# How to split dies between two retention bakes

Dear colleague,

Send more dies to the cooler oven than to the hotter one. If $T_u$, $T_1$ and $T_2$ are the use, cooler-bake and hotter-bake temperatures, with $T_u<T_1<T_2$, define

$$b_i=\frac{1}{kT_i},\qquad r=\frac{b_u-b_1}{b_1-b_2},$$

where $k$ is Boltzmann's constant and temperatures are absolute. Then $b_u>b_1>b_2$ and $r>0$. For $N$ dies in total, the split that extrapolates to use conditions with the least variance is

$$n_1:n_2=(1+r):r,$$

and the variance it reaches is $s^2(1+2r)^2/N$, where $s^2$ is the variance of one log-lifetime. I derive both statements below, then treat whole-number counts, the cost of other splits, the choice of oven temperatures and the resulting confidence interval.

## 1. Premises

Each die is programmed once and baked at one temperature. Its lifetime $t$ is the time at which its threshold voltage has shifted by a fixed amount, the same amount at every temperature. I write

$$y=\ln\frac{t}{t_0},$$

with $t_0$ equal to one hour. I use five premises.

1. **Arrhenius law.** A die with index $i$ at inverse thermal energy $b$ has $y_i=a_i+Eb$. The activation energy $E$ is common to all dies and constant from the hotter bake down to use temperature.
2. **Die-to-die spread.** The intercepts $a_i$ are independent, with common mean $a$ and common finite variance $s^2>0$.
3. **Random assignment.** The oven a die enters is chosen without regard to its $a_i$.
4. **Complete observation.** Every die stays in its oven until it has crossed the criterion, and the crossing time is recorded without error.
5. **Fixed budget.** The total $N=n_1+n_2$ is fixed, with $n_1\ge1$ and $n_2\ge1$. Temperatures are known and a die costs the same in either oven.

The first two premises fix the mean and variance of a log-lifetime:

$$\mu(b)=a+Eb,\qquad \operatorname{Var}(y)=s^2 .$$

The variance is the same in both ovens because the temperature-dependent term $Eb$ is common to all dies and shifts their log-lifetimes together.

The target is $\mu_u=\mu(b_u)$. Its exponential, $t_0e^{\mu_u}$, is the population geometric-mean lifetime at use temperature. The values of $a$ and $E$ are unknown before the experiment, so the estimator must work for all of them.

## 2. What the extrapolation does to the two means

Write $\mu_1=\mu(b_1)$ and $\mu_2=\mu(b_2)$. The slope of the line is

$$E=\frac{\mu_1-\mu_2}{b_1-b_2}.$$

Starting from the cooler bake and moving to use temperature gives

$$\mu_u=\mu_1+E(b_u-b_1)=\mu_1+r(\mu_1-\mu_2),$$

and collecting terms,

$$\mu_u=(1+r)\mu_1-r\mu_2 .$$

The number $r$ is therefore the extrapolation distance measured in units of the distance between the bakes. The cooler mean enters with the larger weight because it acts twice: it sets the starting point, with weight $1$, and it helps to set the slope, with weight $r$. The hotter mean acts through the slope alone.

The natural estimator replaces population means by sample means:

$$\hat\mu_u=(1+r)\bar y_1-r\bar y_2 .$$

Before optimising the split, I need to show that no other linear unbiased use of the same data does better. Otherwise we might be optimising the dies for a poor estimator.

## 3. Why the sample means are the right summary

Take a general linear estimator with weights $w_{1i}$ on the cooler dies, weights $w_{2j}$ on the hotter dies, and a constant $c$:

$$L=c+\sum_{i=1}^{n_1}w_{1i}y_{1i}+\sum_{j=1}^{n_2}w_{2j}y_{2j}.$$

Let $W_1=\sum_i w_{1i}$ and $W_2=\sum_j w_{2j}$. Its expectation is

$$\langle L\rangle=c+a(W_1+W_2)+E(W_1b_1+W_2b_2).$$

Unbiasedness means that this equals $a+Eb_u$ for every $a$ and $E$. Comparing the constant term and the coefficients of $a$ and $E$ gives

$$c=0,\qquad W_1+W_2=1,\qquad W_1b_1+W_2b_2=b_u .$$

Substitute $W_2=1-W_1$ in the last condition:

$$W_1=\frac{b_u-b_2}{b_1-b_2}
=\frac{(b_u-b_1)+(b_1-b_2)}{b_1-b_2}=1+r,
\qquad W_2=-r .$$

So the total weight given to each oven is forced. What remains free is how that total is shared among the dies inside an oven.

Independence gives

$$\operatorname{Var}(L)=s^2\left(\sum_i w_{1i}^2+\sum_j w_{2j}^2\right).$$

For the cooler oven, expand the square of the departure from equal weights:

$$\sum_i\left(w_{1i}-\frac{W_1}{n_1}\right)^2
=\sum_i w_{1i}^2-\frac{2W_1}{n_1}W_1+\frac{W_1^2}{n_1}
=\sum_i w_{1i}^2-\frac{W_1^2}{n_1}.$$

The left side is non-negative, so $\sum_i w_{1i}^2\ge W_1^2/n_1$, with equality when every weight is $W_1/n_1$. The same argument holds for the hotter oven. The best linear unbiased estimator is therefore $\hat\mu_u$, built from the two sample means, and its variance is

$$V=s^2\left[\frac{(1+r)^2}{n_1}+\frac{r^2}{n_2}\right].$$

An ordinary least-squares line gives the same estimate. For a line taking values $m_1$ and $m_2$ at the two bakes, the sum of squared residuals is the scatter about each sample mean plus

$$n_1(\bar y_1-m_1)^2+n_2(\bar y_2-m_2)^2 .$$

A straight line can take any pair of values at two distinct abscissae. The minimum is thus at $m_1=\bar y_1$ and $m_2=\bar y_2$, and extending that line to $b_u$ gives $\hat\mu_u$. You may use your usual line-fitting routine, provided it fits log-lifetimes against $b$ with equal weight per die.

## 4. A check through the activation energy

You may prefer to think of the procedure as measuring $E$ and then extrapolating from the cooler bake:

$$\hat E=\frac{\bar y_1-\bar y_2}{b_1-b_2},\qquad
\hat\mu_u=\bar y_1+(b_u-b_1)\hat E .$$

This route gives the same variance if the covariance is kept. The two sample means are independent, so

$$\operatorname{Var}(\hat E)=\frac{s^2}{(b_1-b_2)^2}\left(\frac1{n_1}+\frac1{n_2}\right),
\qquad
\operatorname{Cov}(\bar y_1,\hat E)=\frac{s^2}{n_1(b_1-b_2)} .$$

Adding the variance of the starting point, the variance from the slope and twice their covariance gives

$$V=s^2\left[\frac1{n_1}+r^2\left(\frac1{n_1}+\frac1{n_2}\right)+\frac{2r}{n_1}\right].$$

The terms in $1/n_1$ add to $1+2r+r^2=(1+r)^2$, which recovers the variance of Section 3. Dropping the covariance would remove the positive term $2rs^2/n_1$ and make the prediction look more precise than it is. A cooler sample that happens to live long raises the starting point and steepens the slope, so its two effects on the prediction have the same sign.

## 5. The optimal split

For any numbers $p,q$ and positive $n_1,n_2$ with $n_1+n_2=N$,

$$\frac{p^2}{n_1}+\frac{q^2}{n_2}
=\frac{(p+q)^2}{N}+\frac{(pn_2-qn_1)^2}{Nn_1n_2}.$$

To verify this, multiply both sides by $Nn_1n_2$. The left side becomes

$$(n_1+n_2)(p^2n_2+q^2n_1)
=p^2n_1n_2+p^2n_2^2+q^2n_1^2+q^2n_1n_2 .$$

The right side becomes

$$(p^2+2pq+q^2)n_1n_2+p^2n_2^2-2pq\,n_1n_2+q^2n_1^2 .$$

The cross terms cancel and the two sides agree.

Now set $p=1+r$ and $q=r$, and multiply by $s^2$:

$$V=\frac{s^2(1+2r)^2}{N}
+\frac{s^2\left[(1+r)n_2-rn_1\right]^2}{Nn_1n_2}.$$

The first term does not depend on the split. The second is non-negative and vanishes when $(1+r)n_2=rn_1$. Treating the counts as continuous for the moment, the unique minimum is at

$$n_1^*=N\frac{1+r}{1+2r},\qquad
n_2^*=N\frac{r}{1+2r},$$

with

$$V^*=\frac{s^2(1+2r)^2}{N}.$$

This proves the result. The dies are shared in proportion to the absolute weights with which the two means enter the prediction. The sign of the hotter weight does not matter for the split, because the variance contains its square.

The factor $(1+2r)^2$ also has a direct reading. If all $N$ dies could be run to failure at use temperature, their mean log-lifetime would have variance $s^2/N$. Extrapolation multiplies that variance by $(1+2r)^2$, even with the best split. To regain the precision of the direct experiment, you would need $(1+2r)^2$ times as many dies.

## 6. Whole dies and imperfect splits

Let the actual count in the cooler oven be $n_1=n_1^*+\delta$, so that $n_2=n_2^*-\delta$. Since $(1+r)n_2^*=rn_1^*$,

$$(1+r)n_2-rn_1=-(1+r)\delta-r\delta=-(1+2r)\delta .$$

Insert this in the variance and divide by $V^*$:

$$\frac{V}{V^*}=1+\frac{\delta^2}{n_1n_2}.$$

The loss is quadratic in the misallocation, so a small departure has no first-order cost.

The second derivative of $V$ with respect to $n_1$, at fixed $N$, is

$$\frac{d^2V}{dn_1^2}=2s^2\left[\frac{(1+r)^2}{n_1^3}+\frac{r^2}{n_2^3}\right]>0 .$$

Thus $V$ falls up to $n_1^*$ and rises beyond it. The best whole number is one of the two integers next to $n_1^*$, subject to at least one die in each oven. Compare $V$ for the two and take the smaller. If $n_1^*$ is itself an integer, use it.

Two other splits are worth pricing. For equal groups, $\delta=-N/[2(1+2r)]$ and $n_1n_2=N^2/4$, so

$$\frac{V_{\rm equal}}{V^*}=1+\frac1{(1+2r)^2}.$$

If the optimal counts are interchanged by mistake, then $\delta=-N/(1+2r)$ and $n_1n_2=N^2r(1+r)/(1+2r)^2$, so

$$\frac{V_{\rm reversed}}{V^*}=1+\frac1{r(1+r)}.$$

The reversed split is worse than the equal one, since $r(1+r)<(1+2r)^2$.

The equal split does have a purpose of its own. With $p=q=1$, the identity of Section 5 shows that $1/n_1+1/n_2$ is smallest at $n_1=n_2$. Equal groups therefore give the most precise activation energy, while the split $(1+r):r$ gives the most precise lifetime at use temperature. Decide which quantity the experiment is meant to deliver before loading the ovens.

## 7. Choosing the oven temperatures

In terms of temperature, the factors of $k$ cancel:

$$r=\frac{1/T_u-1/T_1}{1/T_1-1/T_2}
=\frac{T_2(T_1-T_u)}{T_u(T_2-T_1)} .$$

The optimal split thus requires neither $E$ nor $s$. It can be fixed before the first die is baked.

At fixed use temperature, differentiation gives

$$\frac{\partial r}{\partial b_1}=-\frac{b_u-b_2}{(b_1-b_2)^2}<0,\qquad
\frac{\partial r}{\partial b_2}=\frac{b_u-b_1}{(b_1-b_2)^2}>0 .$$

Since $V^*$ increases with $r$, precision improves when the cooler bake is made cooler or the hotter bake is made hotter. Both moves are subject to the premises. For $E>0$, raising $b_1$ by $\Delta b$ multiplies the geometric-mean lifetime in the cooler oven by $e^{E\Delta b}$, and complete observation then demands a longer bake. Lowering $b_2$ widens the range over which the single Arrhenius line must hold. Two temperatures cannot test that line, because a straight line passes through any two means.

## 8. From variance to a lifetime interval

For an interval I add one premise: the intercepts $a_i$ are normally distributed and $s$ is known. Then $\hat\mu_u$, a linear combination of independent normal variables, is normal with mean $\mu_u$ and variance $V$. Let $z$ satisfy

$$\operatorname{erf}\left(\frac{z}{\sqrt2}\right)=C,$$

where $C$ is the desired two-sided coverage. The interval $\hat\mu_u\pm z\sqrt V$ contains $\mu_u$ with probability $C$. The exponential is increasing, so the corresponding lifetime interval runs from $\hat t_u/\Phi$ to $\hat t_u\Phi$, with

$$\hat t_u=t_0e^{\hat\mu_u},\qquad \Phi=e^{z\sqrt V}.$$

Under the normal premise, $t_0e^{\mu_u}$ is also the median lifetime. The interval concerns this median. It does not bound the lifetime of an individual die.

If you require $\Phi\le\Phi_{\max}$, with $\Phi_{\max}>1$, the inequality $V\ge V^*$ gives the necessary sample size

$$N\ge\left[\frac{zs(1+2r)}{\ln\Phi_{\max}}\right]^2 .$$

After rounding the split to whole dies, check the requirement again with the actual $V$.

## 9. Your automotive flash experiment

The use temperature is 125 °C and the bakes are at 175 °C and 225 °C. Adding 273.15 K converts these to 398.15 K, 448.15 K and 498.15 K. The formula of Section 7 gives

$r=$ 1.251, and $1+2r=$ 3.502.

Suppose you have 70 dies. The continuous optimum puts 44.99 of them in the cooler oven. Comparing whole-number neighbours gives **45 dies at 175 °C and 25 dies at 225 °C**.

For a model flash product, take an assumed log-lifetime standard deviation $s=$ 0.5. The standard deviation of the extrapolated log-lifetime is then 0.2093. Equal groups would give 0.2177, and interchanging the two optimal counts would give 0.2437.

The plot below shows this standard deviation, $\sqrt V$, against the number of dies in the cooler oven, with the total fixed at 70 dies, $s=$ 0.5 and the three temperatures as above. The curve is flat around the optimal split, so equal groups lose little, and it climbs steeply when either oven is left with few dies.

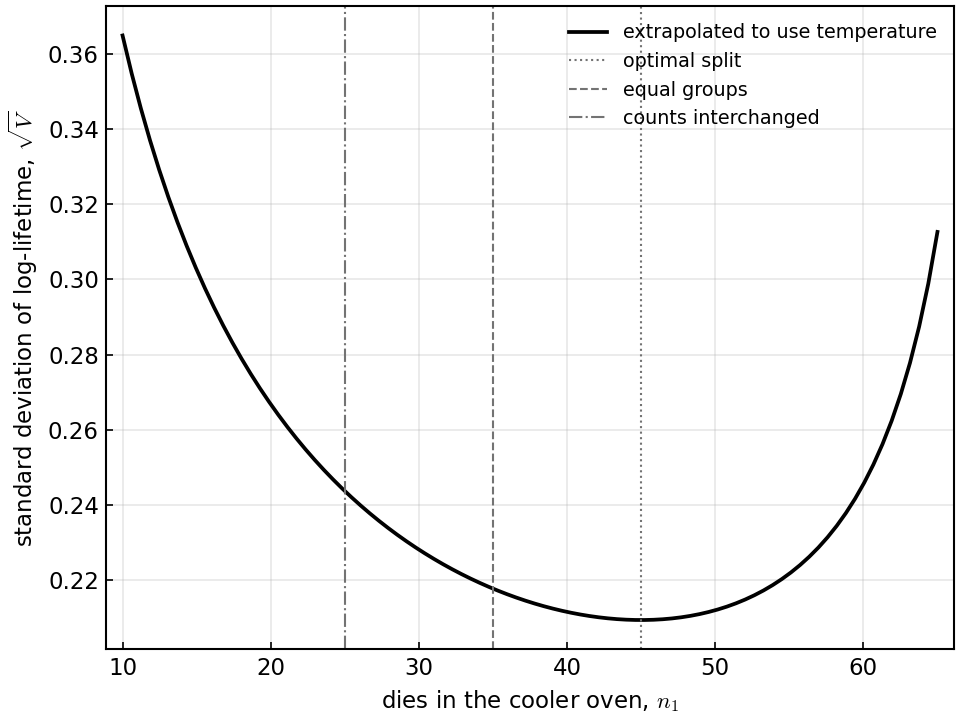

To complete the example, let the geometric-mean lifetimes be 3000 h in the cooler oven and 200 h in the hotter one. These are invented readings. They imply $\hat E=$ 1.04 eV. Since $\hat\mu_u=(1+r)\bar y_1-r\bar y_2$, the predicted median lifetime at use temperature is

$$\hat t_u=t_1\left(\frac{t_1}{t_2}\right)^r,$$

where $t_1$ and $t_2$ are the two geometric means. Its value is 8.88 × 10⁴ h.

For coverage $C=$ 0.95, $z=$ 1.96 and the interval factor is $\Phi=$ 1.51. The interval for the model's median lifetime at 125 °C therefore runs from **5.89 × 10⁴ h to 1.34 × 10⁵ h**.